## Appendix: The stagnant-layer assumption in the pulse limiting current

### Where it enters

Let $y$ be the distance from a planar cathode and $u=c_b-c$ the depletion of the depositing species below its bulk concentration $c_b$. We assume constant diffusivity $D$, no migration, lateral uniformity and a wholly faradaic current with $n$ electrons per atom. The cathodic current density $i(t)$, counted positive, is constant for a time $t_{\rm on}=\theta T$ in each period $T$ and zero otherwise. With $F$ the Faraday constant and $K(y)$ the molecular plus eddy diffusivity,

$$\partial_tu=\partial_y(K\,\partial_yu),\qquad -D\,\partial_yu\big|_{y=0}=\frac{i}{nF}.\tag{1}$$

The Nernst layer is stagnant up to a thickness $\delta$ and fully mixed beyond: $K=D$ for $y<\delta$, and $u(\delta)=0$. This assumption fixes the modes $\cos(m\pi y/2\delta)$, $m$ odd, and their rates $L_m=m^2\pi^2D/(4\delta^2)$. Their amplitudes obey $\dot a_m=-L_ma_m+2i/(nF\delta)$ and, in the periodic state, peak at the end of the pulse. The pulse height $i_{pl}$ at which the surface depletion just reaches $c_b$ therefore satisfies

$$R_0\equiv\frac{i_L}{i_{pl}}=\frac{8}{\pi^2}\sum_{m\ \rm odd}\frac1{m^2}\,\frac{1-e^{-L_mt_{\rm on}}}{1-e^{-L_mT}},\tag{2}$$

where $i_L=nFDc_b/\delta$ is the steady limiting current density.

### The first correction

For turbulent channel flow, assume instead gradual mixing, $K=D[1+(y/\ell)^3]$, with $u\to0$ as $y\to\infty$. We compare the two models at equal $i_L$, which fixes the length $\ell$:

$$\delta=\int_0^\infty\frac{dy}{1+(y/\ell)^3}=\frac{2\pi\ell}{3\sqrt3}.$$

The spatial operator in (1) remains self-adjoint and dissipative, so the surface response consists of decaying modes with positive weights and again peaks at the end of the pulse.

For a harmonic $e^{\mathrm j\omega t}$, with $\mathrm j^2=-1$, define the response $H(\omega)=nFD\,u(0)/(\delta\,i)$. Both models have $H(0)=1$. The Fourier series of the pulse train, evaluated at $t_{\rm on}$, gives

$$R\equiv\frac{i_L}{i_{pl}}=\theta+2\,\mathrm{Re}\sum_{k=1}^\infty\frac{e^{2\pi\mathrm jk\theta}-1}{2\pi\mathrm jk}\,H\!\left(\frac{2\pi k}{T}\right).\tag{3}$$

With $q=\sqrt{\mathrm j\omega/D}$ and $\mathrm{Re}\,q>0$, the Nernst layer has $H_0=\tanh(q\delta)/(q\delta)$.

For gradual mixing, put $z=qy$ and $\eta=(q\ell)^{-3}$. Equation (1) becomes $[(1+\eta z^3)u']'=u$. Inserting $u\propto e^{-z}[1+\eta p(z)+\dots]$ gives $p''-2p'=3z^2-z^3$, whose polynomial solution with $p(0)=0$ is

$$p=\tfrac18\left(z^4-2z^3-3z^2-3z\right).$$

Hence $H=(q\delta)^{-1}[1-3\eta/8+O(\eta^2)]$.

Now take $\varepsilon=DT/\delta^2\ll1$. Then $|\eta|$ is small for every harmonic, and $\tanh(q\delta)-1$ is exponentially small. Since $q^4=-\omega^2/D^2$, the leading difference is

$$H-H_0\simeq\frac{3D^2}{8\delta\ell^3\omega^2}.$$

Substitution in (3), with the Fourier series $\sum_k\sin(2\pi k\theta)/k^3=\pi^3\theta(1-\theta)(1-2\theta)/3$ for $0\le\theta\le1$, yields

$$\Delta R=R-R_0=\frac{\pi^3}{324\sqrt3}\,\varepsilon^2\,\theta(1-\theta)(1-2\theta)+O(\varepsilon^{7/2}).\tag{4}$$

The limiting peak changes by the fraction $-\Delta R/R_0$. At this order it falls for $\theta<1/2$, rises for $\theta>1/2$ and is unchanged at $\theta=1/2$.

### Size for silver at 10 Hz

Consider a model silver bath ($n=1$) in a flow channel, with assumed values $D$ = 1.5 × 10⁻⁹ m²/s, $\delta$ = 50 µm, $c_b$ = 100 mol/m³ and $\theta$ = 0.2. Then $\varepsilon$ = 0.060, $\ell$ = 41.3 µm and $i_L$ = 289 A/m². Equation (2) gives $R_0$ = 0.280 and $i_{pl}$ = 1035 A/m².

The leading term of (4) is $\Delta R$ = 1.9 × 10⁻⁵. It lowers the model's limiting peak by the fraction 6.8 × 10⁻⁵, or by 0.071 A/m². The shift is this small because the mean current produces the same surface depletion in both models by construction, while the oscillating part reaches little of the mixed region. Its fundamental decays over $\sqrt{DT/\pi}$ = 6.9 µm, where the eddy diffusivity is 0.47 % of $D$.

Gradual mixing is compared with the stagnant layer at equal $i_L$ in the figure, which shows the fractional change $-\Delta R/R_0$ of the limiting peak, from (2) and the leading term of (4), against $\theta$ at 10, 15 and 20 Hz with $D$ and $\delta$ as above. The change passes through zero at $\theta=1/2$ and shrinks as the frequency rises. Although $\Delta R$ is antisymmetric about $\theta=1/2$, the fall for short pulses exceeds the rise for long ones, because $R_0$ is smaller for short pulses.

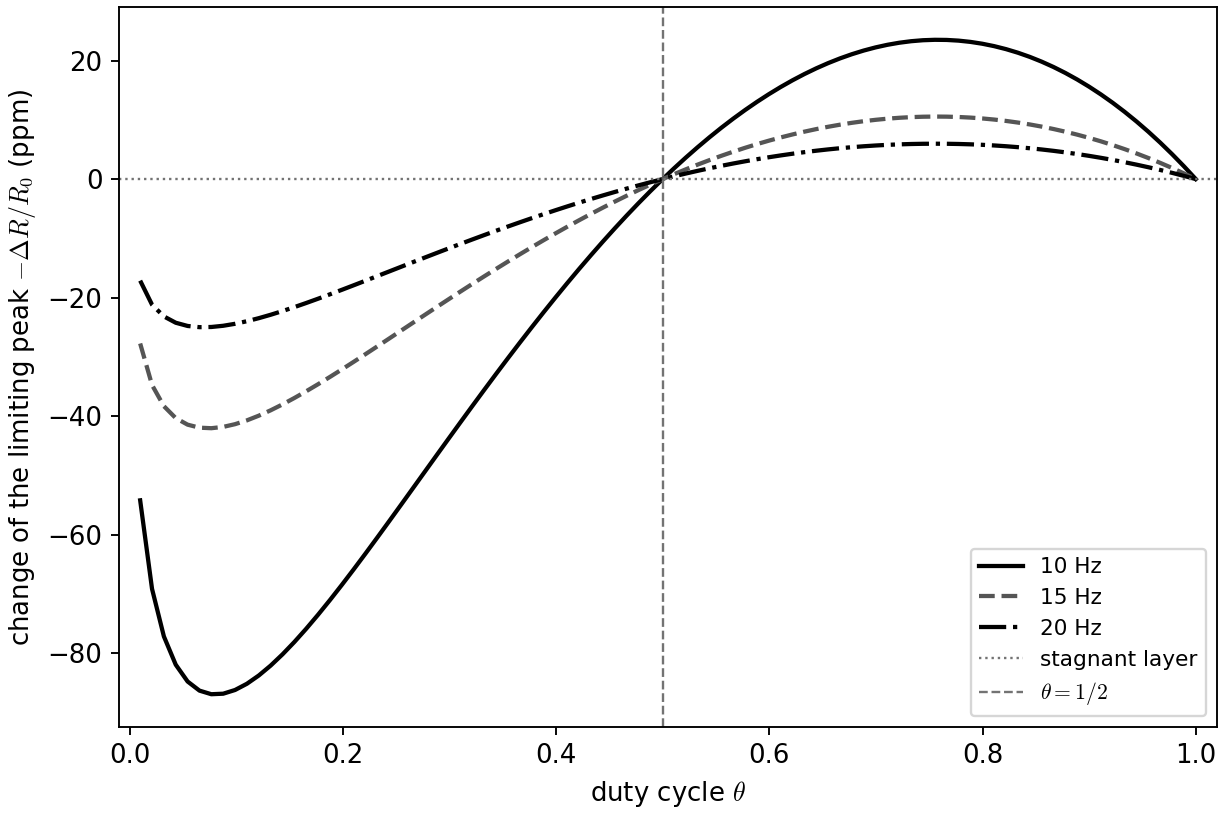

